Symmetry factorisation of the Hückel problem of C₆₀

Premises

Place 60 carbon atoms at the vertices of a truncated icosahedron. Its point group Ih is the direct product of the group I of 60 rotations with the group generated by the inversion J. Each atom contributes one electron and one outward-pointing radial p orbital, so the operations of Ih permute the orbitals without changes of sign.

In the Hückel model the orbitals are orthonormal and the electrons independent. The Hamiltonian has diagonal elements α, elements β < 0 along the 60 pentagon edges, and elements ηβ, with η > 0, along the 30 edges shared by two hexagons. All other elements vanish. Energies are written ε = α + xβ, so larger x means lower energy.

With τ = (1 + √5)/2, the characters χ of I are

        E    12C₅    12C₅²    20C₃    15C₂
  A     1    1       1        1       1
  T1    3    τ       1 − τ    0       −1
  T2    3    1 − τ   τ        0       −1
  G     4    −1      −1       1       0
  H     5    0       0        −1      1

Here C₅ is the class of rotations by ±2π/5, and T1 is the representation by 3 × 3 rotation matrices.

Atoms as group elements

Take the z axis through a vertex of the untruncated icosahedron. Put a neighbouring vertex in the xz plane at polar angle 2θ, where cos 2θ = 1/√5. Truncation leaves two atoms on the edge joining these vertices. Let r₀ be the unit vector towards the one nearer the z axis, at polar angle θ₀ < θ.

The rotation axes pass through vertices, face centres and edge midpoints of the icosahedron, so none passes through an atom. The 60 rotations R therefore carry r₀ to 60 different atoms, and the atom at Rr₀ can be labelled R.

Define three rotations: a, by 2π/5 about z; b, by π about the axis (sin θ, 0, cos θ) through the midpoint of the edge; and s, by π about y. The last belongs to I because Js is the reflection in the xz plane, a mirror plane. Since s reverses z and its axis is perpendicular to that of b,

  sas = a⁻¹,  sb = bs.  (1)

The neighbours of r₀ are ar₀ and a⁻¹r₀ in its pentagon and br₀ along the edge. Applying R shows that the neighbours of atom R are Ra, Ra⁻¹ and Rb. The orbital coefficients ψ(R) thus obey

  ψ(Ra) + ψ(Ra⁻¹) + ηψ(Rb) = xψ(R).  (2)

Reduction by rotations and parity

Let D be a unitary representation of I of dimension d, let u be a column of d numbers, and try

  ψμ(R) = [D(R)u]μ,  μ = 1, …, d.  (3)

Because D(Ra) = D(R)D(a), and likewise for b, all d functions solve (2) if

  Mu = xu,  M = D(a) + D(a)⁻¹ + ηD(b).  (4)

For irreducible D, each of the d orthogonal eigenvectors of the Hermitian matrix M gives d degenerate orbitals. They transform by the complex conjugate of D, which is equivalent to D since the characters are real. By the great orthogonality theorem the resulting 1 + 9 + 9 + 16 + 25 = 60 orbitals are mutually orthogonal, so they form a complete set.

The reflection Js fixes r₀. Hence Jr₀ = sr₀ and JRr₀ = Rsr₀: inversion replaces ψ(R) by ψ(Rs), that is, u by D(s)u. By (1), D(s) commutes with M. Its eigenvalue p is the parity, +1 for g and −1 for u. As its trace is χ(C₂), M splits into blocks of size [d + pχ(C₂)]/2. The size of a block is the number of times its species occurs, so the 60 orbitals span

  Ag + T1g + T2g + 2Gg + 3Hg + 2T1u + 2T2u + 2Gu + 2Hu.  (5)

No block exceeds 3 × 3.

Matrix elements from characters

The eigenvalues of D(a) have the form exp(2πim/5). Reducing the characters on the subgroup generated by a gives m = 0 for A; 0, ±1 for T1; 0, ±2 for T2; ±1, ±2 for G; and 0, ±1, ±2 for H.

By (1), D(s) exchanges the eigenvectors m and −m. Each such pair supplies one vector of each parity and contributes nothing to the trace of D(s). The vector m = 0, when present, therefore has p = χ(C₂). Every block thus has a basis |m⟩ in which each of m = 0, 1, 2 occurs at most once. In this basis D(a) + D(a)⁻¹ is diagonal, with elements cₘ = 2 cos(2πm/5):

  c₀ = 2,  c₁ = τ − 1,  c₂ = −τ.

It remains to find the block B of D(b). The projector on the vector |m⟩ of parity p is

  Q = (νₘ/10) Σₖ cos(2πmk/5) D(aᵏ)[1 + pD(s)],

where k runs from −2 to 2, ν₀ = 1 and ν₁ = ν₂ = 2. The diagonal elements of B are then

  qₘ = tr[QD(b)] = (νₘ/10) Σₖ cos(2πmk/5)[χ(aᵏb) + pχ(aᵏsb)].  (6)

The classes of these products can be read from their 3 × 3 traces, since the five T1 characters are all different. A half turn about a unit vector n at polar angle ϑ has the matrix 2nnᵀ − 1. Its product with aᵏ has the trace

  2n·aᵏn − tr aᵏ = (1 + cos 2ϑ)[1 − cos(2πk/5)] − 1.

For b, cos 2ϑ = 1/√5. The traces for k = 0, ±1, ±2 are −1, 0, τ, giving the classes C₂, C₃, C₅. The product sb is the half turn about the axis perpendicular to those of s and b, with cos 2ϑ = −1/√5. The traces are now −1, 1 − τ, 0, giving C₂, C₅², C₃. With c₄ = c₁, equation (6) becomes

  qₘ = (νₘ/10){(1 + p)χ(C₂) + cₘ[χ(C₃) + pχ(C₅²)] + c₂ₘ[χ(C₅) + pχ(C₃)]}.

Inserting the characters gives

  Block    m          qₘ
  Ag       0          1
  T1g      1          −1
  T2g      2          −1
  T1u      0, 1       1/√5, −1/√5
  T2u      0, 2       −1/√5, 1/√5
  Gg       1, 2       0, 0
  Gu       1, 2       2/√5, −2/√5
  Hu       1, 2       −1/√5, 1/√5
  Hg       0, 1, 2    −1/5, 3/5, 3/5

The secular equations

A 1 × 1 block gives x = cₘ + ηqₘ directly:

  Ag: x = 2 + η;  T1g: x = τ − 1 − η;  T2g: x = −τ − η.

For the larger blocks we use the fact that B is Hermitian with B² = 1. In a 2 × 2 block with diagonal elements q and −q, the off-diagonal element then has squared modulus 1 − q². If c and c′ are the two values of cₘ, the secular equation is

  x² − (c + c′)x + cc′ + ηq(c′ − c) − η² = 0.

Using τ² = τ + 1 and 2τ − 1 = √5, we obtain

  T1u: x² − τ²x + (2 − η)/τ − η² = 0,
  T2u: x² − x/τ² − (2 − η)τ − η² = 0,
  Gg: x² + x − 1 − η² = 0,
  Gu: x² + x − (1 + η)² = 0,
  Hu: x² + x − 1 + η − η² = 0.

In the Hg block B has trace 1, so its eigenvalues are 1, 1, −1. Hence B = 1 − 2vv† for a unit vector v, with |vₘ|² = (1 − qₘ)/2 = 3/5, 1/5, 1/5. Put ξ = x − η. The matrix x − M is the diagonal matrix with elements ξ − cₘ plus the rank-one term 2ηvv†. Since (ξ − c₁)(ξ − c₂) = ξ² + ξ − 1 and c₁ + c₂ = −1, the matrix determinant lemma gives

  det(x − M) = (ξ − 2)(ξ² + ξ − 1) + (2η/5)[3(ξ² + ξ − 1) + (ξ − 2)(2ξ + 1)].

The square bracket equals 5(ξ² − 1), so the last secular equation is

  Hg: (ξ − 2)(ξ² + ξ − 1) + 2η(ξ² − 1) = 0.  (7)

Equal bonds

At η = 1, equation (7) reduces to ξ(ξ² + ξ − 3) = 0, or (x − 1)(x² − x − 3) = 0. All levels then follow from linear and quadratic equations. We name them in lower case and number those of one species in order of rising energy.

  1ag: 3
  1t1u, 2t1u: [3 + √5 ± √(38 − 2√5)]/4 = 2.7566, -0.1386
  1t2u, 2t2u: [3 − √5 ± √(38 + 2√5)]/4 = 1.8202, -1.4383
  1gu, 2gu: (−1 ± √17)/2 = 1.5616, -2.5616
  1hu, 2hu: (−1 ± √5)/2 = 0.6180, -1.6180
  1gg, 2gg: 1, −2
  1hg, 3hg: (1 ± √13)/2 = 2.3028, -1.3028
  2hg: 1
  1t1g: (√5 − 3)/2 = -0.3820
  1t2g: −(3 + √5)/2 = -2.6180

The levels with x > 0 are, in order, 1ag, 1t1u, 1hg, 1t2u, 1gu, 1gg + 2hg and 1hu. They contain 1 + 3 + 5 + 3 + 4 + 9 + 5 = 30 orbitals, which the 60 electrons fill. The highest occupied level (HOMO) is 1hu, at x = (√5 − 1)/2, and the lowest unoccupied level (LUMO) is 2t1u. The gap is

  Δε = |β|[√5 − 5 + √(38 − 2√5)]/4 = 0.757 |β|.  (8)

The ninefold level at x = 1 is accidental, in the sense that Ih does not require it. Implicit differentiation at x = η = 1 gives dx/dη = 2/3 from the Gg equation and dx/dη = 1/3 from (7). A change of η, which preserves the full symmetry, therefore separates 1gg from 2hg by (η − 1)/3 in x, to first order.

The crossing of 1gg and 2hg at η = 1 shows this accidental degeneracy in the plot, which follows the five levels nearest the gap from η = 1/2 to η = 3/2, with lower energies towards the top. Throughout this range 1hu remains the HOMO and 2t1u the LUMO. The gap between them, 0.757 |β| for equal bonds, widens steadily as η increases.

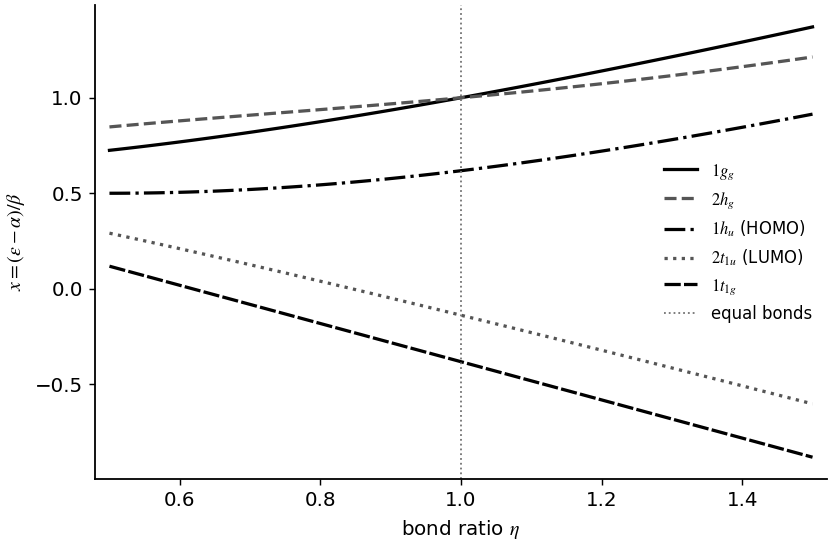

Illustration: parentage in the shells of a sphere

A particle on a sphere has shells of 2l + 1 spherical harmonics Yₗμ, with energy proportional to l(l + 1) and parity (−1)ˡ. The character of a rotation by κ is sin[(l + 1/2)κ]/sin(κ/2). Reduction with the character table gives, for l = 0 to 5 in turn,

  Ag;  T1u;  Hg;  T2u + Gu;  Gg + Hg;  Hu + T1u + T2u.

Assign the nth level of each species to the nth shell containing that species. To measure how well this assignment holds, we use the values of the harmonics at the atoms as orbital coefficients and resolve them into Hückel levels.

Assume η = 1 and equal edge lengths. The atoms then trisect the edges of the icosahedron, so tan θ₀ = 2/(1 + 2√5) and θ₀ = 20.08°. Every bond subtends the angle γ = 2(θ − θ₀) = 23.28°.

Let uₗ be the column with components √[4π/(2l + 1)] Yₗμ*(r₀), μ = −l, …, l. By the addition theorem it has unit length. The corresponding column at the atom Rr₀ is Dˡ(R)uₗ, where Dˡ is the Wigner rotation matrix. This has the form (3), and the step to (4) did not require irreducibility. We therefore build M from Dˡ and split uₗ into its projections on the eigenspaces of M; each projection generates Hückel orbitals of one x.

By unitarity, the functions (3) have the summed squared norm 60|u|². The fraction W of the sampled shell lying in the level x is thus the squared length of the projection of uₗ on that eigenspace. The addition theorem, applied to the three neighbours of r₀, also fixes the mean of x over the shell:

  ⟨x⟩ = Σ Wx = uₗ†Muₗ = 3Pₗ(cos γ),

where Pₗ is the Legendre polynomial and the sum covers all levels. Diagonalising M gives the following weights.

  l    ⟨x⟩      W of the assigned levels    Sum
  0    3        1ag: 1    1
  1    2.756    1t1u: 0.9997    0.9997
  2    2.297    1hg: 0.9956    0.9956
  3    1.679    1t2u: 0.474; 1gu: 0.525    0.999
  4    0.977    1gg + 2hg: 0.966    0.966
  5    0.272    1hu: 0.669; 2t1u: 0.232; 2t2u: 0.088    0.989

In each shell the assigned levels carry more than 9/10 of the weight. The shells l = 0 to 4 account for 25 orbitals and 50 electrons. The remaining ten electrons, which on the sphere would partly fill the eleven orbitals of l = 5, fill its hu component completely. The HOMO and LUMO carry the two largest weights of this shell, so the gap (8) is part of the icosahedral splitting of l = 5. The third component, 2t2u, lies higher in energy than both 1t1g and 3hg, to which none of the shells l = 0 to 5 is assigned.